## Protective measurement of an expectation value

A pointer that is coupled weakly and for a long time to an observable $A$ of a system in a nondegenerate energy eigenstate $|n\rangle$ moves by the expectation value $\langle n|A|n\rangle$, whether or not $A$ commutes with the Hamiltonian. The probability that the system leaves $|n\rangle$ tends to zero as the duration grows. This is a *protective measurement*: the energy gaps around the level protect the state while it is being probed. We derive the pointer shift, the transition probability, and the dependence of that probability on the way the coupling is switched.

### Premises

1. The system has a Hilbert space of finite dimension and a time-independent Hamiltonian $H_S$ with nondegenerate eigenvalues $E_m$ and orthonormal eigenvectors $|m\rangle$. For the Hermitian observable $A$ we write $A_{mn}=\langle m|A|n\rangle$, and we set $\omega_{mn}=(E_m-E_n)/\hbar$.

2. The pointer has a reading $Q$ and a conjugate variable $P$, with $[Q,P]=i\hbar$. It has no Hamiltonian of its own during the measurement, and system and pointer together are isolated.

3. The coupling acts for $0\le t\le T$. With the scaled time $s=t/T$, the total Hamiltonian in this interval is
$$H=H_S+\frac{f(s)}{T}\,PA,\qquad \int_0^1 f(s)\,ds=1. \tag{1}$$
The switching profile $f$ is real and infinitely differentiable on $[0,1]$, with one-sided derivatives at the ends. It need not vanish there: $f=1$ describes a constant coupling that is switched on and off abruptly. With this normalization $Q$ has the dimension of $A$.

4. The initial state is the product $|n\rangle\otimes|\phi\rangle$. In the basis of eigenvectors $|p\rangle$ of $P$, the pointer state is the Gaussian
$$\phi(p)=(2\pi\Delta_P^2)^{-1/4}\exp\!\left(-\frac{p^2}{4\Delta_P^2}\right). \tag{2}$$
Both $P$ and $Q$ have zero mean, and their standard deviations are $\Delta_P$ and $\Delta_Q=\hbar/(2\Delta_P)$.

The limit $T\to\infty$ is taken with $H_S$, $A$, $f$ and $\phi$ fixed. The coupling then weakens as $1/T$ while its time integral stays the same. The symbol $O(T^{-j})$ denotes a remainder that, for large $T$ and uniformly in $s$, is bounded by $T^{-j}$ times a polynomial in $|p|$. All moments of a Gaussian are finite, so such a remainder keeps its order when it is averaged over the pointer state.

### Reduction to a driven system

Since $P$ commutes with $H$, each component $|p\rangle$ of the pointer evolves separately. The joint state is

$$|\Psi(s)\rangle=\int dp\,\phi(p)\,|\psi_p(s)\rangle\otimes|p\rangle,\qquad i\hbar\,\frac{d}{ds}|\psi_p\rangle=\big[TH_S+pf(s)A\big]|\psi_p\rangle, \tag{3}$$

with $|\psi_p(0)\rangle=|n\rangle$. In this form $T$ multiplies $H_S$, while the coupling term is independent of $T$. We therefore expand in $1/T$ at fixed $p$.

The diagonal elements of the operator in Eq. (3) generate the phases

$$\gamma_m(s)=\frac{E_mTs+pA_{mm}F(s)}{\hbar},\qquad F(s)=\int_0^s f(s')\,ds'. \tag{4}$$

Remove the phase of the initial level by writing $|\psi_p\rangle=e^{-i\gamma_n}|\chi\rangle$. With a prime for $d/ds$, substitution gives

$$i\hbar|\chi\rangle'=(TL+pfD)|\chi\rangle,\qquad L=H_S-E_n,\quad D=A-A_{nn}. \tag{5}$$

By construction $L|n\rangle=0$ and $\langle n|D|n\rangle=0$. The operator in Eq. (5) is Hermitian, so its propagator $V(s)$, with $V(0)=1$, is unitary. The solution we need is $V(s)|n\rangle$.

### Expansion in the inverse duration

Consider the finite sum

$$|\chi^{[N]}(s)\rangle=\sum_{j=0}^{N}T^{-j}|\chi_j(s)\rangle,\qquad |\chi_0\rangle=|n\rangle,$$

with coefficients independent of $T$. Inserting it in Eq. (5) and comparing powers of $T$ gives $L|\chi_0\rangle=0$, which holds, and the recursion

$$L|\chi_{j+1}\rangle=i\hbar|\chi_j\rangle'-pfD|\chi_j\rangle. \tag{6}$$

Project this on a level $m\ne n$. Nondegeneracy allows division by $\hbar\omega_{mn}$, and

$$\langle m|\chi_{j+1}\rangle=\frac{i}{\omega_{mn}}\langle m|\chi_j\rangle'-\frac{pf}{\hbar\omega_{mn}}\langle m|D|\chi_j\rangle. \tag{7}$$

Projection on $|n\rangle$ annihilates the left side of Eq. (6) and leaves the condition

$$i\hbar\langle n|\chi_j\rangle'=pf\sum_{m\ne n}A_{nm}\langle m|\chi_j\rangle. \tag{8}$$

For $j=0$ both sides vanish. This step singles out the expectation value: had we removed a phase containing some other number $a$ in place of $A_{nn}$, the condition would read $pf(A_{nn}-a)=0$. For $j\ge1$ we integrate Eq. (8) with the initial value $\langle n|\chi_j(0)\rangle=0$. Equations (7) and (8), used alternately, determine every coefficient as a polynomial in $p$ that is smooth in $s$. The first is

$$\langle m|\chi_1\rangle=-\frac{pf(s)A_{mn}}{\hbar\omega_{mn}},\qquad \langle n|\chi_1\rangle=\frac{ip^2}{\hbar}\sum_{m\ne n}\frac{|A_{mn}|^2}{\hbar\omega_{mn}}\int_0^s f^2\,ds'. \tag{9}$$

The error of the finite sum can be bounded without any assumption that the series converges. When $|\chi^{[N]}\rangle$ is inserted in Eq. (5), the recursion cancels every term but the last:

$$i\hbar|\chi^{[N]}\rangle'-(TL+pfD)|\chi^{[N]}\rangle=T^{-N}L|\chi_{N+1}\rangle.$$

Consequently the derivative of $V^\dagger|\chi^{[N]}\rangle$ equals $T^{-N}V^\dagger L|\chi_{N+1}\rangle/(i\hbar)$. Integrating from $0$ to $s$, and using the fact that $V$ preserves norms, we obtain

$$\Big\|\,|\chi^{[N]}(s)\rangle-V(s)|\chi^{[N]}(0)\rangle\Big\|\le\frac{1}{\hbar T^{N}}\int_0^1\big\|L|\chi_{N+1}\rangle\big\|\,ds'=O(T^{-N}). \tag{10}$$

Take $N=1$. The sum $|\chi^{[1]}\rangle$ differs from $|n\rangle$ by $O(T^{-1})$ at every $s$, including $s=0$, so

$$V(s)|n\rangle=|n\rangle+O(T^{-1}). \tag{11}$$

Every level is nondegenerate, so the same argument applies to a system that starts in another state $|m\rangle$: it stays there up to $O(T^{-1})$ and acquires the phase factor $e^{-i\gamma_m}$. Since $V$ is defined with the phase $\gamma_n$ removed, and $F(1)=1$,

$$V(1)|m\rangle=e^{-i\Phi_{mn}}|m\rangle+O(T^{-1}),\qquad \Phi_{mn}=\omega_{mn}T+\frac{p\,(A_{mm}-A_{nn})}{\hbar}. \tag{12}$$

### The pointer shift

Equation (11) gives $|\psi_p(1)\rangle=e^{-iE_nT/\hbar}e^{-ipA_{nn}/\hbar}|n\rangle+O(T^{-1})$. Inserting this in Eq. (3) yields the final joint state,

$$|\Psi(1)\rangle=e^{-iE_nT/\hbar}\,|n\rangle\otimes e^{-iPA_{nn}/\hbar}|\phi\rangle+O(T^{-1}), \tag{13}$$

where the remainder is measured in norm. In the $Q$ representation $P=-i\hbar\,\partial/\partial Q$, so $e^{-iPa/\hbar}$ translates a wave function by $+a$. In the limit, system and pointer are unentangled, the system is in its initial state, and the pointer packet has been moved by $A_{nn}$ with its shape unchanged.

The mean reading follows from the Heisenberg equation $dQ/dt=(i/\hbar)[H,Q]=fA/T$. By Eq. (11), the expectation value of $A$ is $A_{nn}+O(T^{-1})$ throughout the interval. The mean shift is therefore

$$\boxed{\;\delta Q=\int_0^1 f(s)\,\langle\Psi(s)|A|\Psi(s)\rangle\,ds=\langle n|A|n\rangle+O(T^{-1}).\;} \tag{14}$$

Equation (13) says more than Eq. (14). The probabilities that two normalized states assign to any outcome differ by at most twice the norm of their difference. The whole distribution of readings thus tends to a single Gaussian of width $\Delta_Q$ centred on $A_{nn}$, and one run on one system gives the expectation value with that uncertainty. The gaps are essential. With $H_S=0$ the evolution operator would be $e^{-iPA/\hbar}$, and expanding $|n\rangle$ in eigenvectors of $A$ would give one packet for each eigenvalue, displaced by that eigenvalue and carrying its Born weight.

### The transition probability

The states $|p\rangle$ are orthogonal, so the probability of finding the system outside $|n\rangle$ at the end is an average of probabilities at fixed $p$:

$$W=\int dp\,|\phi(p)|^2\,w(p),\qquad w(p)=\sum_{m\ne n}\big|\langle m|V(1)|n\rangle\big|^2. \tag{15}$$

To find its leading term we need the structure of the coefficients. For $m\ne n$,

$$\langle m|\chi_{j+1}\rangle=-\frac{i^{j}\,pA_{mn}}{\hbar\,\omega_{mn}^{\,j+1}}\,f^{(j)}(s)+\big(\text{terms with a factor }f^{(l)},\ l<j\big). \tag{16}$$

For $j=0$ this is Eq. (9), with no further terms. The step from $j$ to $j+1$ follows from Eq. (7). Its first term multiplies by $i/\omega_{mn}$ and raises the order of a derivative of $f$ by at most one, and its second term contains $f$ itself as a factor. This proves Eq. (16) by induction.

Suppose now that $f$ and its derivatives of order below $k$ vanish at both ends, and define

$$a_0=f^{(k)}(0),\qquad a_1=f^{(k)}(1).$$

The case $k=0$ imposes no condition. By Eq. (16), the vectors $|\chi_1\rangle,\dots,|\chi_k\rangle$ have no component orthogonal to $|n\rangle$ at either end, and for $|\chi_{k+1}\rangle$ these components reduce there to the term with $f^{(k)}$.

Choose $N=k+2$. Because the components along $|n\rangle$ of the corrections start from zero,

$$|\chi^{[N]}(0)\rangle=|n\rangle+T^{-k-1}\sum_{m\ne n}|m\rangle\langle m|\chi_{k+1}(0)\rangle+O(T^{-k-2}).$$

Apply $V(1)$ to this equation. On the left, Eq. (10) replaces the result by $|\chi^{[N]}(1)\rangle$ with an error $O(T^{-k-2})$. On the right, Eq. (12) propagates each $|m\rangle$ in the sum, with an error of the same order once the prefactor is included. Projecting on $m\ne n$ and solving for the transition amplitude gives

$$\langle m|V(1)|n\rangle=-\frac{i^k\,pA_{mn}}{\hbar\,(\omega_{mn}T)^{k+1}}\Big[a_1-a_0e^{-i\Phi_{mn}}\Big]+O(T^{-k-2}).$$

The leading amplitude is the sum of a contribution from switching on and one from switching off. They interfere with the relative phase $\Phi_{mn}$ that the two levels accumulate in between. Squaring and summing, we find

$$\boxed{\;w(p)=\sum_{m\ne n}\frac{p^2|A_{mn}|^2}{\hbar^2(\omega_{mn}T)^{2k+2}}\,\Big|a_1-a_0e^{-i\Phi_{mn}}\Big|^2+O(T^{-2k-3}).\;} \tag{17}$$

**Constant coupling.** For $f=1$ we have $k=0$ and $a_0=a_1=1$. With $|1-e^{-i\Phi}|^2=4\sin^2(\Phi/2)$,

$$w(p)=\sum_{m\ne n}\frac{4p^2|A_{mn}|^2}{(\hbar\omega_{mn}T)^2}\,\sin^2\!\left[\frac{\omega_{mn}T}{2}+\frac{p\,(A_{mm}-A_{nn})}{2\hbar}\right]+O(T^{-3}). \tag{18}$$

To lowest order in $p$, or for equal diagonal elements, the leading term becomes

$$\sum_{m\ne n}\frac{4p^2|A_{mn}|^2\sin^2(\omega_{mn}T/2)}{(\hbar\omega_{mn}T)^2}.$$

The additional phase in Eq. (18) does not decrease with $T$, because a level shift $pA_{mm}/T$ acts for a time $T$. It leaves the $1/T^2$ envelope unchanged but moves the zeros of each term of the sum with $A_{mm}\ne A_{nn}$ by an amount that depends on $p$.

To bound the average, replace the squared sine by $1$ and each $|\omega_{mn}|$ by the smallest of them, $\omega_{\min}$. Completeness gives $\sum_{m\ne n}|A_{mn}|^2=\langle n|A^2|n\rangle-A_{nn}^2$, and $4\Delta_P^2/\hbar^2=1/\Delta_Q^2$. Hence

$$W\le\frac{\langle n|A^2|n\rangle-A_{nn}^2}{(\Delta_Q\,\omega_{\min}T)^2}+O(T^{-3}). \tag{19}$$

At any fixed resolution $\Delta_Q$, the disturbance can be made as small as desired by lengthening the measurement.

**Smooth switching.** Each increase of $k$ by one supplies another factor $T^{-2}$ in Eq. (17). The profile $f=(\pi/2)\sin\pi s$ has $k=1$ and $a_0=-a_1=\pi^2/2$, so $W$ falls as $T^{-4}$. The profile $f=1-\cos2\pi s$ has $k=2$ and $a_0=a_1=4\pi^2$, so $W$ falls as $T^{-6}$. If $f$ and all its derivatives vanish at both ends, Eq. (17) holds for every $k$, and $W$ falls faster than any power of $1/T$. Each of these profiles has unit area and gives the same limiting shift.

**Average over the pointer.** For the distribution $|\phi(p)|^2$, the mean of $e^{ipd/\hbar}$ is $\exp(-\Delta_P^2d^2/2\hbar^2)$. Differentiating twice with respect to $d$ shows that the mean of $p^2e^{ipd/\hbar}$ is $\Delta_P^2(1-\xi^2)e^{-\xi^2/2}$, where $\xi=\Delta_Pd/\hbar$. In Eq. (17) the squared modulus is $a_0^2+a_1^2-2a_0a_1\cos\Phi_{mn}$, and $d=A_{mm}-A_{nn}$. Thus

$$W=\sum_{m\ne n}\frac{\Delta_P^2|A_{mn}|^2}{\hbar^2(\omega_{mn}T)^{2k+2}}\Big[a_0^2+a_1^2-2a_0a_1(1-\xi_m^2)\,e^{-\xi_m^2/2}\cos\omega_{mn}T\Big]+O(T^{-2k-3}), \tag{20}$$

with $\xi_m=(A_{mm}-A_{nn})/(2\Delta_Q)$. A pointer that resolves the two expectation values $A_{mm}$ and $A_{nn}$ has $|\xi_m|\gg1$. For such a pointer the oscillating term is exponentially suppressed, and tuning $\omega_{mn}T$ to a multiple of $2\pi$ does not remove the leading transition probability. Equations (13) to (20) rest on premises 1 to 4, with $f=1$ in Eqs. (18) and (19) and the stated end conditions on $f$ in Eqs. (17) and (20). They need no restriction on the size of $\Delta_P|A_{mn}|/\hbar$.

### Illustration: a potassium atom in a tilted field gradient

We model a potassium atom as a neutral particle of mass $M$ = 39 amu that carries one electron spin $1/2$ with an assumed $g$-factor $g_s$ = 2. The model contains no nuclear spin, and the numbers below are those of the model. The magnetic energy is $\mu\,\boldsymbol\sigma\cdot\mathbf B$, where $\mu=g_s\mu_B/2$, $\mu_B$ is the Bohr magneton and $\boldsymbol\sigma$ is the vector of Pauli matrices.

A strong uniform field $B_0\hat{\mathbf z}$ provides the protection. The atom is confined to a line along a unit vector $\hat{\mathbf u}$, tilted by an angle $\theta$ from $\hat{\mathbf z}$, and has coordinate $u$ and momentum $p_u$ on that line. During the measurement we add the divergence-free field $f(s)\,b\,(u\hat{\mathbf u}-v\hat{\mathbf v})$, where $v$ is a coordinate along a direction $\hat{\mathbf v}$ perpendicular to the line, and $v=0$ on it. In accordance with premise 2, the model omits the kinetic energy during the pulse. Then

$$H=\mu B_0\sigma_z+f(s)\,\mu b\,u\,\sigma_u,\qquad \sigma_u=\hat{\mathbf u}\cdot\boldsymbol\sigma.$$

This is Eq. (1) with

$$A=\sigma_u,\qquad P=\mu bT\,u,\qquad Q=-\frac{p_u}{\mu bT},$$

and $[u,p_u]=i\hbar$ gives $[Q,P]=i\hbar$. The reading is the atom's momentum. A Gaussian packet with position spread $\Delta_u$ has $\Delta_P=\mu bT\Delta_u$, so the limit of long $T$ is taken at fixed $bT$ and $\Delta_u$.

Let the spin start in the lower level $n$, with $\sigma_z=-1$, and let $m$ be the upper level. Then

$$\omega\equiv\omega_{mn}=\frac{2\mu B_0}{\hbar},\qquad A_{nn}=-\cos\theta,\qquad A_{mm}=\cos\theta,\qquad |A_{mn}|=\sin\theta.$$

Equation (14) predicts $\delta Q\to-\cos\theta$, which is a momentum gain $\mu bT\cos\theta$.

For $f=1$ this prediction can be checked in closed form. Put $\eta=bu/B_0=2p/(\hbar\omega T)$ and $r=(1+2\eta\cos\theta+\eta^2)^{1/2}$. At fixed $u$ the spin precesses with angular frequency $\omega r$ about the unit vector $\hat{\mathbf e}=(\hat{\mathbf z}+\eta\hat{\mathbf u})/r$, with the propagator $\cos(\omega rt/2)-i\,\hat{\mathbf e}\cdot\boldsymbol\sigma\sin(\omega rt/2)$. Its off-diagonal element gives

$$w=\frac{\eta^2\sin^2\theta}{r^2}\,\sin^2\frac{\omega rT}{2}. \tag{21}$$

Since $r=1+\eta\cos\theta+O(T^{-2})$, this reproduces Eq. (18), including the additional phase. The component of the mean spin along $\hat{\mathbf e}$ is constant and the perpendicular part rotates. With $(\hat{\mathbf e}\cdot\hat{\mathbf z})(\hat{\mathbf e}\cdot\hat{\mathbf u})=\cos\theta+\eta\sin^2\theta/r^2$, we have $\langle\sigma_u\rangle=-\cos\theta-(\eta\sin^2\theta/r^2)(1-\cos\omega rt)$, whose time average is

$$\overline{\langle\sigma_u\rangle}=-\cos\theta-\frac{\eta\sin^2\theta}{r^2}\left(1-\frac{\sin\omega rT}{\omega rT}\right). \tag{22}$$

The mean of Eq. (22) over the packet is $\delta Q$.

Take $B_0$ = 0.1 T, $b$ = 1 T/m, $\theta=\pi/3$, $T$ = 10 μs and $\Delta_u$ = 10 μm. Then $\omega T$ = 1.76 × 10⁵, and the root-mean-square gradient field $b\Delta_u$ is a fraction 1.0 × 10⁻⁴ of $B_0$. The pointer width is $\Delta_Q$ = 0.0569. The limiting shift $\delta Q=-1/2$ amounts to 8.79 pointer widths and to a velocity change of 0.716 mm/s. Without the uniform field, the same initial spin state would produce two packets, at $Q=+1$ and $Q=-1$, with weights $1/4$ and $3/4$.

Here $\xi_m$ = 8.79, and the factor $(1-\xi_m^2)e^{-\xi_m^2/2}$ has magnitude 1.2 × 10⁻¹⁵. The oscillating term of Eq. (20) therefore does not affect the figures in the table.

| Profile $f(s)$ | $k$ | $a_0^2+a_1^2$ | Leading term of $W$ |
|---|---|---|---|
| $1$ | $0$ | $2$ | 3.75 × 10⁻⁹ |
| $(\pi/2)\sin\pi s$ | $1$ | $\pi^4/2$ | 2.95 × 10⁻¹⁸ |
| $1-\cos2\pi s$ | $2$ | $32\pi^4$ | 6.11 × 10⁻²⁷ |

For constant coupling, numerical averaging of the closed forms (21) and (22) over the packet gives $W$ = 3.75 × 10⁻⁹ and $\delta Q$ = -0.5000, in agreement with the leading terms. In this model a single atom thus registers $\langle\sigma_u\rangle=-1/2$, which is not an eigenvalue of $\sigma_u$, with an uncertainty of 0.0569, while its spin flips with probability 3.75 × 10⁻⁹ even when the gradient is switched abruptly.

The smoother the switching, the more steeply the spin-flip probability falls with the duration: on logarithmic axes, the leading terms of Eq. (20) for the three profiles are straight lines of slopes $-2$, $-4$ and $-6$. They are drawn for $B_0$ = 0.1 T and $\theta=\pi/3$ with $bT$ and $\Delta_u$ held fixed, so that the pointer width stays at $\Delta_Q$ = 0.0569 and the oscillating term remains negligible. The vertical line marks $T$ = 10 μs, the duration used in the table.

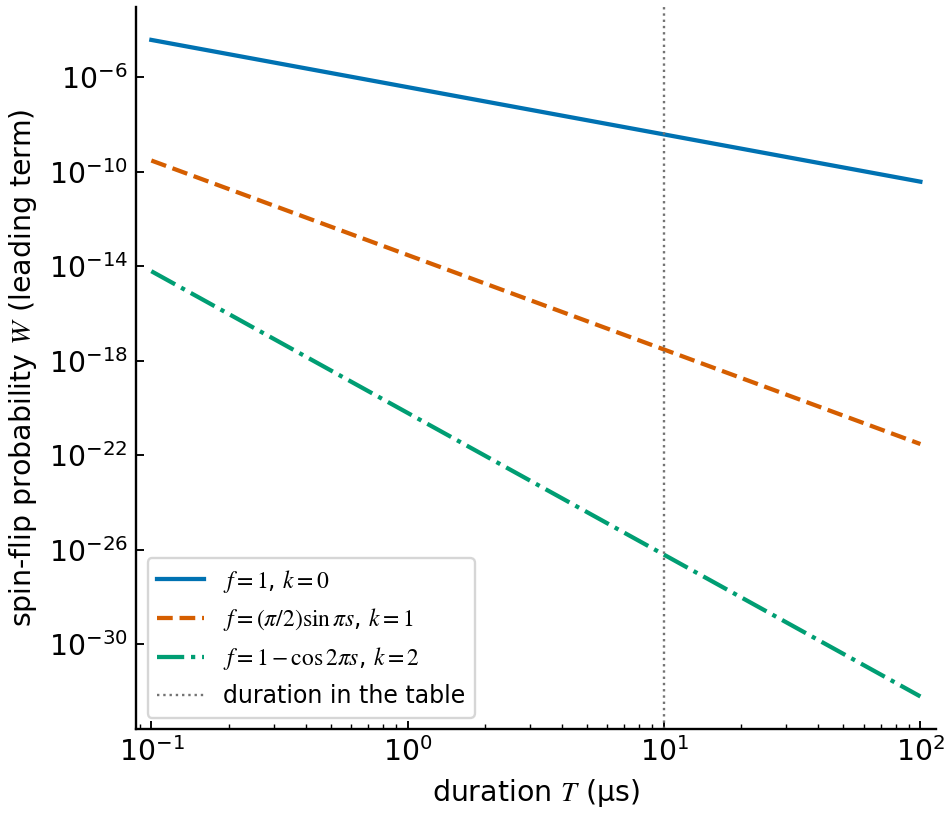

